\section*{Fano's optimum Chebyshev match to a parallel $RC$ load}

A resistance $R$ in parallel with a capacitance $C$ is to be matched to a resistor $R_0$ over the band $0\le\omega\le\omega_c$. The matching network between them is a linear, time-invariant, lossless two-port made of finitely many inductors, capacitors and ideal transformers. The values $R$ and $C$ are positive and independent of frequency, and $R_0$ is a free design choice.

Phasors are rms values with time dependence $e^{j\omega t}$. The complex frequency divided by $\omega_c$ is called $s$, so that $s=jw$ with $w=\omega/\omega_c$ on the frequency axis. The load and the band enter through the number
\begin{equation}
q=\omega_c RC .
\end{equation}
The reference plane lies between $R$ and $C$. Looking from $R$ into this plane one sees the admittance $Y$ of the capacitor in parallel with the terminated matching network. The normalised admittance and the reflection coefficient are
\begin{equation}\label{eq:gamma}
\eta(s)=RY(s),\qquad \Gamma(s)=\frac{1-\eta}{1+\eta}=-1+\frac{2}{1+\eta}.
\end{equation}
The largest value of $|\Gamma|$ in the band is written $\rho_{\max}$ and the smallest $\rho_{\min}$. Return loss means $-20\log_{10}|\Gamma|$ in decibels. The admittance of a passive lumped network is a rational positive-real function: it is real for real $s$, and its real part is non-negative for $\operatorname{Re}s>0$.

\subsection*{Problem 1. What the capacitor imposes}

(a) A current source $I$ is placed in parallel with $R$. Find the fraction $G$ of its available power that reaches $R_0$.

(b) Show that $C$ restricts the difference between the sum of the zeros and the sum of the poles of $\Gamma$.

\paragraph{Solution.}
(a) The voltage across $R$ is $V=IR/(1+\eta)$, and the power crossing the reference plane is $|V|^2\operatorname{Re}Y$. All of it reaches $R_0$, because the capacitor and the network are lossless. Division by the available power $|I|^2R/4$ gives
\begin{equation}\label{eq:gain}
G=\frac{4\operatorname{Re}\eta}{|1+\eta|^2}=1-|\Gamma|^2 .
\end{equation}
The capacitor and the network together form a lossless two-port, whose scattering matrix referred to $R$ and $R_0$ is unitary. The reflection seen from $R_0$ therefore has the same magnitude $|\Gamma|$, and the results below hold for either direction of power flow.

(b) At large $s$ the positive-real admittance of the terminated network has the form $s\omega_cC'+O(1)$ with $C'\ge0$. Hence $\eta=q's+O(1)$, where $q'=\omega_cR(C+C')\ge q$, and Eq.~\eqref{eq:gamma} gives
\begin{equation}\label{eq:high}
-\Gamma(s)=1-\frac{2}{q's}+O(s^{-2}).
\end{equation}
Since $\Gamma$ is rational and tends to $-1$, it has as many finite zeros $z_k$ as poles $p_k$, and
\begin{equation}
-\Gamma(s)=\prod_k\frac{s-z_k}{s-p_k}
=1-\frac{1}{s}\Bigl(\sum_k z_k-\sum_k p_k\Bigr)+O(s^{-2}).
\end{equation}
Comparison of the two expansions yields
\begin{equation}\label{eq:sumrule}
\sum_k z_k-\sum_k p_k=\frac{2}{q'}\le\frac{2}{q}.
\end{equation}
Equality holds when the network adds no capacitance across $C$. The poles lie in the open left half-plane, because $\operatorname{Re}(1+\eta)\ge1$ wherever $\eta$ is finite in the closed right half-plane, while $\Gamma=-1$ at a pole of $\eta$.

\subsection*{Problem 2. The equal-ripple response}

A low-pass equal-ripple match of order $n\ge1$ is defined by the gain
\begin{equation}\label{eq:family}
G(w)=\frac{K}{1+\varepsilon^2T_n^2(w)},\qquad 0<K\le1,\quad\varepsilon>0,
\end{equation}
where $T_n$ is the Chebyshev polynomial, $T_n(\cos\theta)=\cos n\theta$. Replace $K$ and $\varepsilon$ by parameters $a$ and $b$ through
\begin{equation}
\sinh na=\frac{1}{\varepsilon},\qquad \sinh nb=\frac{\sqrt{1-K}}{\varepsilon},
\end{equation}
and find $\rho_{\max}$ and $\rho_{\min}$.

\paragraph{Solution.}
The allowed values of $K$ and $\varepsilon$ correspond one to one to the pairs with $0\le b<a$. Insert Eq.~\eqref{eq:family} into Eq.~\eqref{eq:gain} and divide numerator and denominator by $\varepsilon^2$:
\begin{equation}\label{eq:mod}
|\Gamma(jw)|^2=\frac{\sinh^2nb+T_n^2(w)}{\sinh^2na+T_n^2(w)}
=1-\frac{\sinh^2na-\sinh^2nb}{\sinh^2na+T_n^2(w)}.
\end{equation}
The second form shows that the reflection increases with $T_n^2$. In the band, $T_n^2$ takes every value from 0 to 1, and it equals 1 at the band edge $w=1$. With $1+\sinh^2t=\cosh^2t$ the extremes are
\begin{equation}\label{eq:extremes}
\rho_{\max}=\frac{\cosh nb}{\cosh na},\qquad
\rho_{\min}=\frac{\sinh nb}{\sinh na}.
\end{equation}
The choice $b=0$, which means $K=1$, makes the reflection vanish at the zeros of $T_n$. At fixed $b$, a larger $a$ lowers $\rho_{\max}$.

\subsection*{Problem 3. Poles, zeros and their sums}

Find a rational function $\Gamma(s)$ that has the magnitude \eqref{eq:mod}, tends to $-1$ at infinity, has its poles in the open left half-plane and has no zeros in the open right half-plane. Evaluate the left side of Eq.~\eqref{eq:sumrule} for it.

\paragraph{Solution.}
A rational function with real coefficients obeys $|\Gamma(jw)|^2=\Gamma(s)\Gamma(-s)$ at $s=jw$. The poles of this product are the roots of $\sinh^2na+T_n^2(s/j)$. Put $s=j\cos(\theta-ja)$, so that
\begin{equation}
T_n(s/j)=\cos n\theta\cosh na+j\sin n\theta\sinh na .
\end{equation}
This equals $\pm j\sinh na$ when $\cos n\theta=0$. The angles $\theta_k=(2k-1)\pi/2n$ with $k=1,\dots,n$ thus give $n$ distinct roots,
\begin{equation}\label{eq:poles}
p_k=-\sinh a\,\sin\theta_k+j\cosh a\,\cos\theta_k ,
\end{equation}
all in the left half-plane. Their mirror images $-p_k$ are the remaining $n$ roots. Define $D_a(s)=\prod_k(s-p_k)$, which has real coefficients because $p_k$ and $p_{n+1-k}$ are complex conjugates. The leading coefficient of $T_n$ is $2^{n-1}$, so
\begin{equation}
4^{\,n-1}D_a(s)D_a(-s)=\sinh^2na+T_n^2(s/j).
\end{equation}
The same construction with $b$ in place of $a$ gives a polynomial $D_b$ for the numerator, and the identity extends to $b=0$ by continuity. The required function is
\begin{equation}\label{eq:minphase}
\Gamma_0(s)=-\frac{D_b(s)}{D_a(s)} .
\end{equation}

In the sum of the poles the imaginary parts cancel in pairs. For the real parts use
\begin{equation}
2\sin\frac{\pi}{2n}\,\sin\theta_k=\cos\frac{(k-1)\pi}{n}-\cos\frac{k\pi}{n}.
\end{equation}
Summed over $k$, the right side telescopes to 2, so $\sum_k\sin\theta_k=1/\sin(\pi/2n)$. With the abbreviations
\begin{equation}
x=\sinh a,\qquad y=\sinh b,
\end{equation}
the poles sum to $-x/\sin(\pi/2n)$ and the zeros to $-y/\sin(\pi/2n)$. Therefore
\begin{equation}\label{eq:sums}
\sum_k z_k-\sum_k p_k=\frac{x-y}{\sin(\pi/2n)} .
\end{equation}

\subsection*{Problem 4. The gain--bandwidth constraint}

Show that
\begin{equation}\label{eq:constraint}
\sinh a-\sinh b\le\delta,\qquad \delta=\frac{2\sin(\pi/2n)}{q},
\end{equation}
is necessary and sufficient for the response \eqref{eq:mod} to be realisable with the given load.

\paragraph{Solution.}
For necessity, let $\Gamma$ belong to any admissible network with this response, and write $\Gamma=\Gamma_0A$. The rational function $A$ has unit magnitude on the frequency axis and tends to 1 at infinity. It has no pole in the open right half-plane, since $\Gamma$ has no pole there and $D_b$ has no root there. From $A(s)A(-s)=1$, its zeros are the mirror images of its poles. Thus $A$ is either 1 or an all-pass product,
\begin{equation}
A(s)=\prod_m\frac{s+\sigma_m}{s-\sigma_m},\qquad \operatorname{Re}\sigma_m<0 ,
\end{equation}
in which complex $\sigma_m$ occur in conjugate pairs. This form includes the cases in which zeros of $\Gamma_0$ are moved to the right half-plane.

Each factor adds $-2\operatorname{Re}\sigma_m>0$ to the real quantity $\sum z_k-\sum p_k$, and a cancellation between a zero and a pole leaves that quantity unchanged. Equation~\eqref{eq:sums} is therefore its least value for the given response. The restriction \eqref{eq:sumrule} then requires $(x-y)/\sin(\pi/2n)\le2/q$, which is Eq.~\eqref{eq:constraint}.

For sufficiency, note that $\Gamma_0$ is analytic in the closed right half-plane and that $|\Gamma_0|\le1$ on the frequency axis and at infinity. By the maximum-modulus theorem $|\Gamma_0|\le1$ throughout that half-plane, so
\begin{equation}\label{eq:eta}
\eta=\frac{1-\Gamma_0}{1+\Gamma_0}=\frac{D_a+D_b}{D_a-D_b}
\end{equation}
is positive real. By Eqs.~\eqref{eq:high} and \eqref{eq:sums} it grows as $q's$ with $q'=2\sin(\pi/2n)/(x-y)$, and Eq.~\eqref{eq:constraint} states that $q'\ge q$. Removing all or part of a pole at infinity leaves a positive-real function, so $\eta-qs$ is positive real. Darlington's theorem states that a rational positive-real function is the input admittance of a lossless two-port terminated in a resistor. That two-port is the matching network, and the removed term $qs$ is the load capacitor.

\subsection*{Problem 5. The optimum}

Minimise $\rho_{\max}$ over all realisable pairs $(a,b)$ at fixed $n$ and $q$, and show that the minimum is unique.

\paragraph{Solution.}
At fixed $b$ the reflection $\rho_{\max}$ falls as $a$ grows, so the best $a$ satisfies Eq.~\eqref{eq:constraint} with equality: $x=y+\delta$. Take $y\ge0$ as the independent variable. Then $db/dy=1/\cosh b$ and $da/dy=1/\cosh a$, and Eq.~\eqref{eq:extremes} gives
\begin{equation}\label{eq:slope}
\frac{d\ln\rho_{\max}}{dy}=n\,[f(b)-f(a)],\qquad f(t)=\frac{\tanh nt}{\cosh t}.
\end{equation}
The sign of this slope follows from the shape of $f$. For $t>0$ its logarithmic derivative is
\begin{equation}
\frac{f'(t)}{f(t)}=\frac{2n}{\sinh2nt}-\tanh t ,
\end{equation}
which decreases strictly from $+\infty$ to $-1$. Hence $f$ rises from $f(0)=0$ to a single peak at some $t_*$ and falls beyond it.

Both $a$ and $b$ increase with $y$, and $b<a$. At $y=0$ the slope \eqref{eq:slope} is negative, because $f(0)=0$. It is negative as long as $a\le t_*$, and it is positive once $b\ge t_*$. In the remaining range, $b<t_*<a$, the value $f(b)$ rises while $f(a)$ falls, so the slope increases strictly. It therefore passes through zero once, from negative to positive, and that point is the global minimum.

This is Fano's optimum. Among the responses \eqref{eq:family} of order $n$, realised by a lossless lumped network with free termination $R_0$, the least maximum reflection in the band is
\begin{equation}\label{eq:fano}
\rho_n=\frac{\cosh nb}{\cosh na},
\end{equation}
where $a>b>0$ are the unique solution of
\begin{equation}\label{eq:pair}
\sinh a-\sinh b=\frac{2\sin(\pi/2n)}{\omega_cRC},\qquad
\frac{\tanh na}{\cosh a}=\frac{\tanh nb}{\cosh b}.
\end{equation}
Since $b>0$, Eq.~\eqref{eq:extremes} gives $\rho_{\min}>0$. The optimum network thus reflects some power at every frequency, and every design of the same order with $b=0$ has a larger worst-case reflection.

\subsection*{Problem 6. First order and infinite order}

(a) Solve Eq.~\eqref{eq:pair} for $n=1$ and identify the network.

(b) Show that $\rho_n>e^{-\pi/q}$ for every $n$, and that $\rho_n$ tends to this value as $n\to\infty$.

\paragraph{Solution.}
(a) For $n=1$ the second condition reads $x/(1+x^2)=y/(1+y^2)$, or $(x-y)(1-xy)=0$. Since $x>y$, it requires $xy=1$. The first condition, $x-y=2/q$, becomes $y^2+2y/q-1=0$. Also $\rho_1^2=(1+y^2)/(1+x^2)=y^2$, so the positive root gives
\begin{equation}\label{eq:first}
\rho_1=\frac{\sqrt{1+q^2}-1}{q}.
\end{equation}
Here $D_a=s+x$ and $D_b=s+y$, and $(x+y)^2=(x-y)^2+4$. Equation~\eqref{eq:eta} becomes $\eta=qs+\sqrt{1+q^2}$. The first-order optimum is a direct connection to the resistor $R_0=R/\sqrt{1+q^2}$, with $C$ as its single reactive element.

(b) The derivative of $\ln\cosh(n\operatorname{arsinh}u)$ with respect to $u$ is $nf(\operatorname{arsinh}u)$. For any design with $x=y+\delta$ it follows that
\begin{equation}\label{eq:integral}
\ln\frac{1}{\rho_{\max}}=n\int_y^{y+\delta}f(\operatorname{arsinh}u)\,du .
\end{equation}
Because $f<1$, and $\sin v<v$ for $v>0$, the right side is less than $n\delta$, which is less than $\pi/q$. Hence
\begin{equation}\label{eq:bode}
\rho_n>\rho_\infty=\exp\Bigl(-\frac{\pi}{\omega_cRC}\Bigr),
\end{equation}
which is the Bode--Fano bound for this load and band.

To obtain the limit, take the trial value $b=1/\sqrt n$. As $n\to\infty$, both $b$ and $\delta$ tend to zero, and so does $a$. Over the range of integration $f$ lies between $\tanh(\sqrt n)/\cosh a$ and 1, so it tends uniformly to 1, while $n\delta\to\pi/q$. The reflection of the trial design therefore tends to $\rho_\infty$. The optimum $\rho_n$ lies between $\rho_\infty$ and the trial value, so it has the same limit.

\subsection*{Problem 7. The third-order ladder}

For $n=3$ and $x-y=\delta$, expand Eq.~\eqref{eq:eta} as a continued fraction and read off the circuit elements.

\paragraph{Solution.}
For $n=3$ one has $\sin(\pi/6)=1/2$, so $x-y=1/q$. The poles \eqref{eq:poles} are $-x$ and $-x/2\pm j(\sqrt3/2)\cosh a$. With $\cosh^2a=1+x^2$ this gives
\begin{equation}
D_a=(s+x)\bigl(s^2+xs+x^2+\tfrac34\bigr)
=s^3+2xs^2+\bigl(2x^2+\tfrac34\bigr)s+x^3+\tfrac34x ,
\end{equation}
and $D_b$ is the same polynomial with $y$ in place of $x$. Introduce the positive quantities
\begin{equation}\label{eq:PM}
P=x^2+xy+y^2+\tfrac34,\qquad M=x^2-xy+y^2+\tfrac34 .
\end{equation}
The difference and the sum of the two polynomials are then
\begin{equation}
\begin{aligned}
D_a-D_b&=(x-y)\,[\,2s(s+x+y)+P\,],\\
D_a+D_b&=s\,[\,2s(s+x+y)+P\,]+M(s+x+y).
\end{aligned}
\end{equation}
Their quotient is
\begin{equation}
\eta=qs+\frac{qM(s+x+y)}{2s(s+x+y)+P}.
\end{equation}
The reciprocal of the last term is $2s/(qM)+P/[qM(s+x+y)]$, so
\begin{equation}\label{eq:ladder}
\eta=g_1s+\cfrac{1}{g_2s+\cfrac{1}{g_3s+g_4}}
\end{equation}
with
\begin{equation}\label{eq:g}
g_1=q,\qquad g_2=\frac{2}{qM},\qquad g_3=\frac{qM}{P},\qquad g_4=\frac{q(x+y)M}{P}.
\end{equation}
Starting from $R$, this is the load capacitor $C$, a series inductor $L_2$, a shunt capacitor $C_3$ and the termination $R_0$. The load capacitor counts as one of the three reactive elements. Undoing the normalisation gives
\begin{equation}\label{eq:elements}
L_2=\frac{g_2R}{\omega_c},\qquad C_3=\frac{g_3}{\omega_cR},\qquad R_0=\frac{R}{g_4}.
\end{equation}

The termination can also be found from the response at zero frequency, where the ladder connects $R$ directly to $R_0$. The identity $\sinh3a=4x^3+3x$ gives $D_a(0)=\tfrac14\sinh3a$, and likewise for $D_b$. Thus $\Gamma_0(0)=-\rho_{\min}$ and
\begin{equation}\label{eq:R0}
R_0=R\,\frac{1-\rho_{\min}}{1+\rho_{\min}} .
\end{equation}
The third-order optimum consequently has $R_0<R$. For $b=0$, on the other hand, $P=M$ and $x=1/q$, which gives the symmetric ladder with $C_3=C$ and $R_0=R$.

\subsection*{Problem 8. Reflection limits for a photodiode}

A photodiode with its shunt resistor is modelled as an ideal current source in parallel with $R=50\,\Omega$ and $C=100$~fF. All results that follow belong to this model with lossless matching elements. The band extends to $\omega_c/2\pi=40$~GHz. Find the worst reflection for a direct connection to a resistor equal to $R$, the optimum for orders 1 to 5, and the limit of infinite order.

\paragraph{Solution.}
The load parameter is $q=1.257$. The direct connection has $\eta=1+jqw$, so $|\Gamma|=qw/\sqrt{4+q^2w^2}$. This increases with $w$ and reaches 0.532 at the band edge, a return loss of 5.5~dB.

For each order, put $a=\operatorname{arsinh}(y+\delta)$ and $b=\operatorname{arsinh}y$, and find the zero of $f(b)-f(a)$ in $y$. Problem 5 shows that this function changes sign once, so bisection converges to the optimum. Equations~\eqref{eq:fano} and \eqref{eq:bode} then give the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$n$ & $\delta$ & $a$ & $b$ & $\rho_n$ & least return loss (dB)\\
\hline
1 & 1.59 & 1.48 & 0.465 & 0.482 & 6.3\\
2 & 1.13 & 1.18 & 0.335 & 0.233 & 12.7\\
3 & 0.796 & 0.943 & 0.289 & 0.165 & 15.7\\
4 & 0.609 & 0.787 & 0.259 & 0.136 & 17.3\\
5 & 0.492 & 0.678 & 0.237 & 0.120 & 18.4\\
$\infty$ & & & & 0.0821 & 21.7\\
\hline
\end{tabular}
\end{center}

The first row agrees with Eq.~\eqref{eq:first}. From order 1 to order 5, each step raises the return loss by less than the step before it. The third order falls short of the Bode--Fano bound by 6.1~dB.

\subsection*{Problem 9. The third-order photodiode match}

Design the optimum network with $n=3$ for the photodiode of Problem 8. Check it by circuit analysis, compare it with the best design having $b=0$, and find the fraction of the available power that it delivers.

\paragraph{Solution.}
With $\delta=1/q=0.7958$, the solution of Eq.~\eqref{eq:pair} is $a=0.9429$ and $b=0.2891$. Both sides of the second condition equal 0.6717. Equation~\eqref{eq:extremes} gives
\begin{equation}
\rho_{\max}=\rho_3=0.165,\qquad \rho_{\min}=0.116.
\end{equation}
From $x=1.089$ and $y=0.2931$, Eq.~\eqref{eq:PM} yields $P=2.341$ and $M=1.702$. The normalised elements \eqref{eq:g} are $g_2=0.9349$, $g_3=0.9139$ and $g_4=1.263$, and Eq.~\eqref{eq:elements} turns them into
\begin{equation}
L_2=186\ \mathrm{pH},\qquad C_3=72.7\ \mathrm{fF},\qquad R_0=39.6\ \Omega .
\end{equation}
The value of $R_0$ agrees with Eq.~\eqref{eq:R0}. A receiver of resistance $R$ presents this termination through an ideal transformer of turns ratio $\sqrt{R/R_0}=1.12$, with the larger number of turns on the receiver side.

The polynomial $T_3=4w^3-3w$ vanishes at $w=0$ and $w=\sqrt3/2$, and it has unit magnitude at $w=1/2$ and $w=1$. The reflection should therefore alternate between $\rho_{\min}$ and $\rho_{\max}$ at these four points. Inserting the element values into Eqs.~\eqref{eq:ladder} and \eqref{eq:gamma} confirms this:

\begin{center}
\begin{tabular}{ccc}
\hline
$w$ & frequency (GHz) & $|\Gamma|$ of the ladder\\
\hline
0 & 0 & 0.116\\
$1/2$ & 20 & 0.165\\
$\sqrt3/2$ & 34.6 & 0.116\\
1 & 40.0 & 0.165\\
\hline
\end{tabular}
\end{center}

The best design with $b=0$ has $x=1/q$. Its elements are $L_2=229$~pH, $C_3=C$ and $R_0=R$, so it feeds a receiver of resistance $R$ without a transformer. Its worst reflection is $1/\cosh[3\operatorname{arsinh}(1/q)]=0.221$, a return loss of 13.1~dB. The optimum improves on this by 2.6~dB with the same number of reactive elements and the lower termination.

What does the optimum give up in exchange for its lower worst-case reflection? The figure shows $|\Gamma|$ against frequency for both third-order ladders and for the direct connection to a resistor equal to $R$, all with $R=50\,\Omega$ and $C=100$~fF. The design with $b=0$ matches perfectly at zero frequency and at 34.6~GHz but rises to 0.221 between these points and at the band edge, whereas the optimum gives up both perfect matches and stays between 0.116 and 0.165 throughout the band.

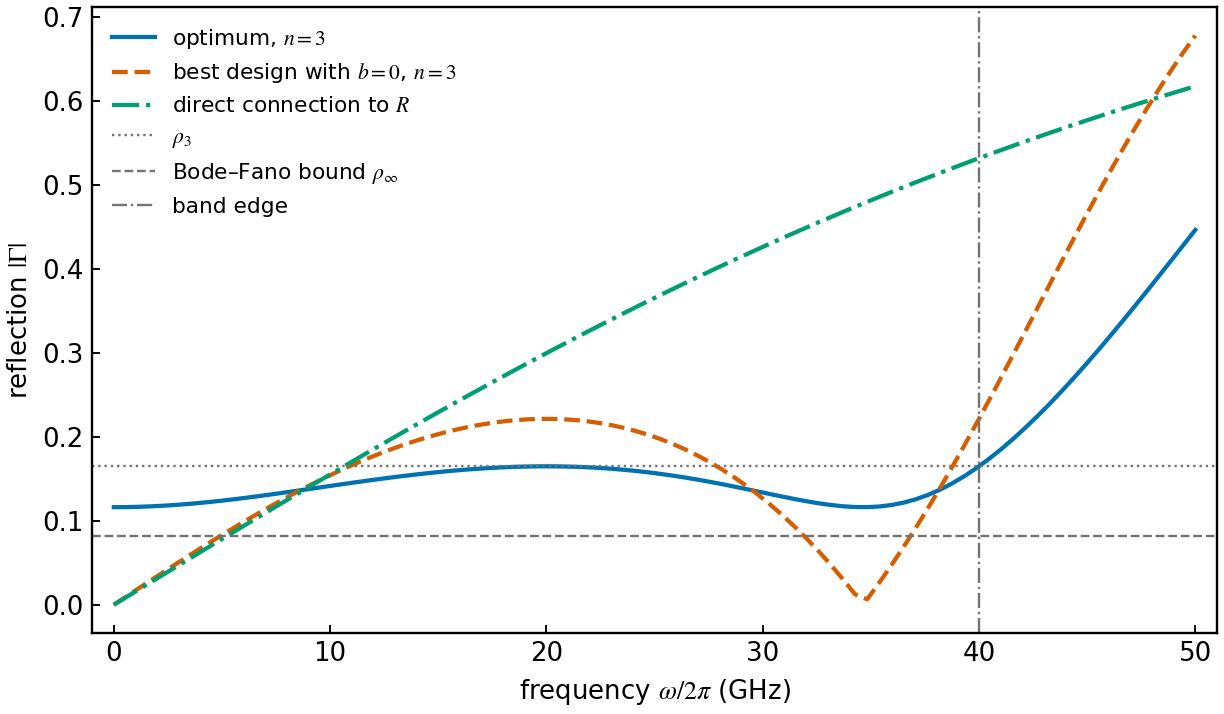

By Eq.~\eqref{eq:gain}, the optimum third-order network delivers between 97.3\% and 98.6\% of the photodiode's available power to $R_0$, with a return loss of at least 15.7~dB from zero frequency to 40~GHz.